# Odd and even responses of a hydrogen atom

A hydrogen atom in its ground state sits in a static electric field $F$ along $z$. The curves show where its electron is found along that axis, summed over the other two directions. They come from expanding the logarithm of the wave function to third order in $F$, with the nucleus fixed; slow escape by tunnelling lies outside such an expansion.

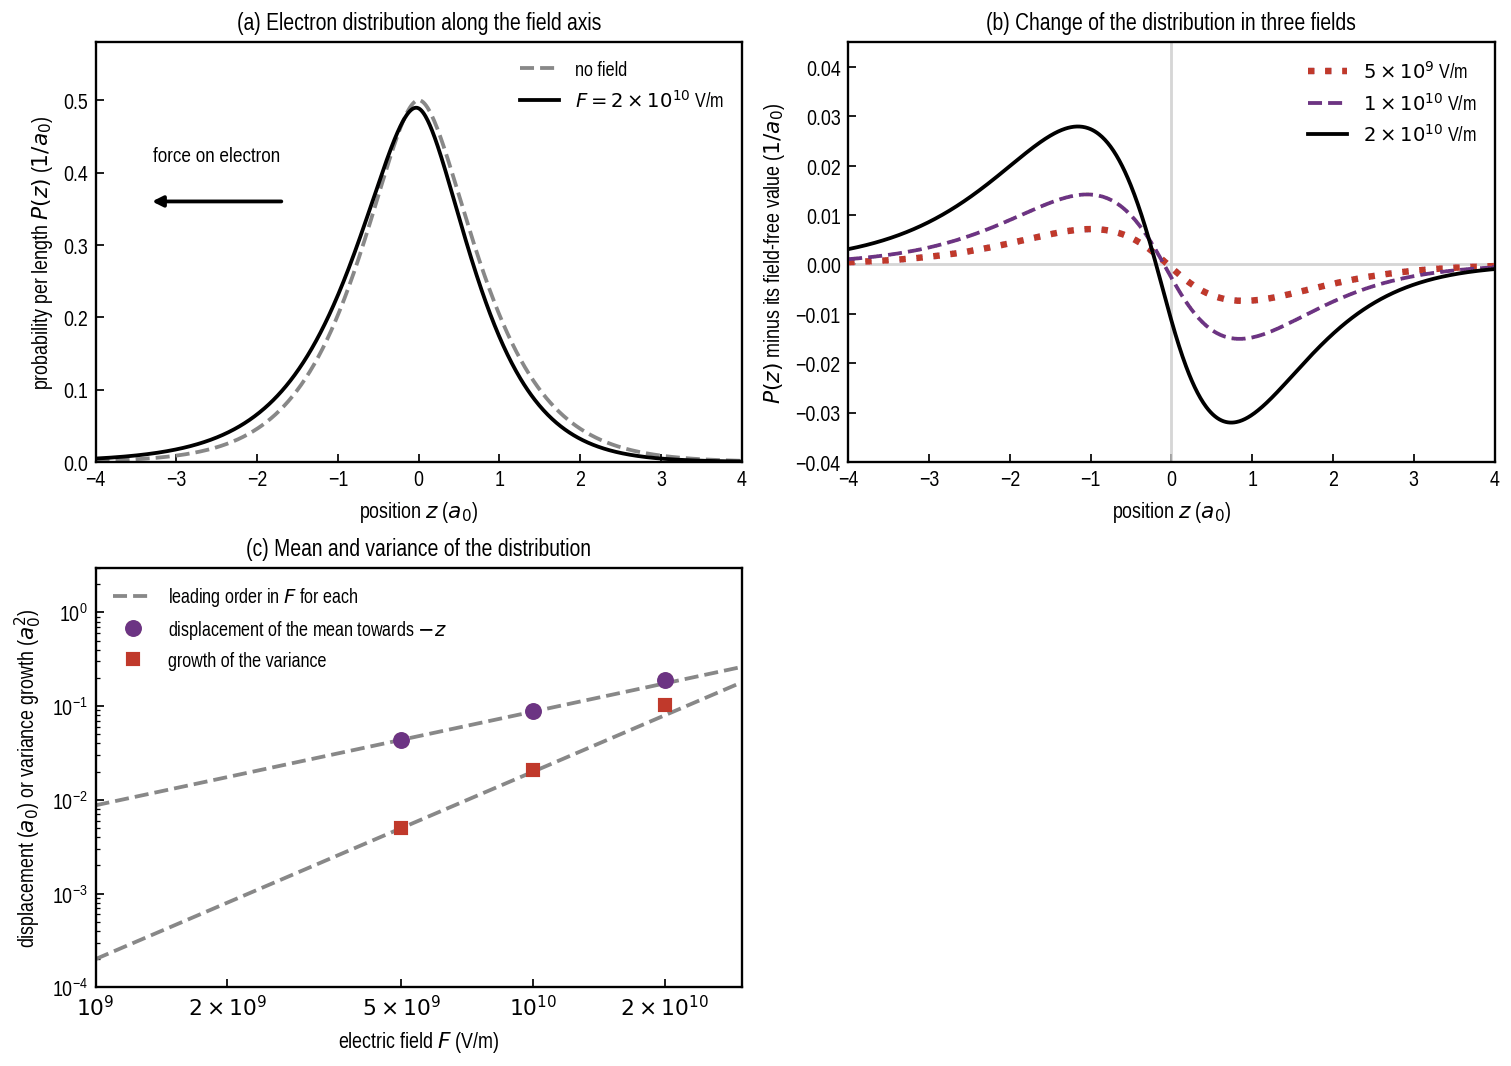

1. **The flanks move more than the summit.** In panel (a) the solid curve's maximum stays close to $z=0$, while its flanks are clearly displaced to the left. Compare the maximum's small shift with the rightmost circle in (c), which gives the shift of the mean in the same field. The cloud isn't carried along rigidly: the relative change in density grows with distance from the nucleus.

2. **The lobes in (b) grow almost in proportion to the field.** Each doubling of $F$ roughly doubles their height and depth. Reversing the field must mirror the whole distribution, so any change linear in $F$ must be odd in $z$: a gain on one side and an equal loss on the other.

3. **On the line $z=0$ a different law appears.** An odd function vanishes there, so what remains is even in $F$ and starts with $F^2$. The black curve passes at about $-0.011$; follow the line up to the purple curve and the drop is only about a quarter as large, for half the field.

4. **Panel (c) sorts the same two responses by slope.** Under field reversal the mean changes sign and the variance doesn't. The mean can therefore contain only odd powers of $F$, and the variance only even ones. On logarithmic axes the leading terms give slopes of one and two. Symmetry fixes these powers, but not the coefficients, nor that the variance grows rather than shrinks.

5. **At the strongest field both markers lie above their lines.** Higher powers are entering. For the mean the next term is $F^3$, which the calculation includes in full. For the variance it is $F^4$, which a third-order exponent captures only in part, so the size of the square's departure shouldn't be trusted.

**A new case: $F=2\times10^9$ V/m.** This is a tenth of the strongest field drawn. The lobes in (b), being odd, shrink about tenfold, to a height near $0.003/a_0$. The drop at $z=0$, being even, shrinks about a hundredfold, to roughly $1\times10^{-4}/a_0$, too small to see on that scale.

For the moments, start from the leftmost markers in (c), where the field is 2.5 times stronger. Divide the displacement by $2.5$ and the variance growth by $2.5^2=6.25$. The dashed lines above the $2\times10^9$ tick will tell you whether you chose the right power for each.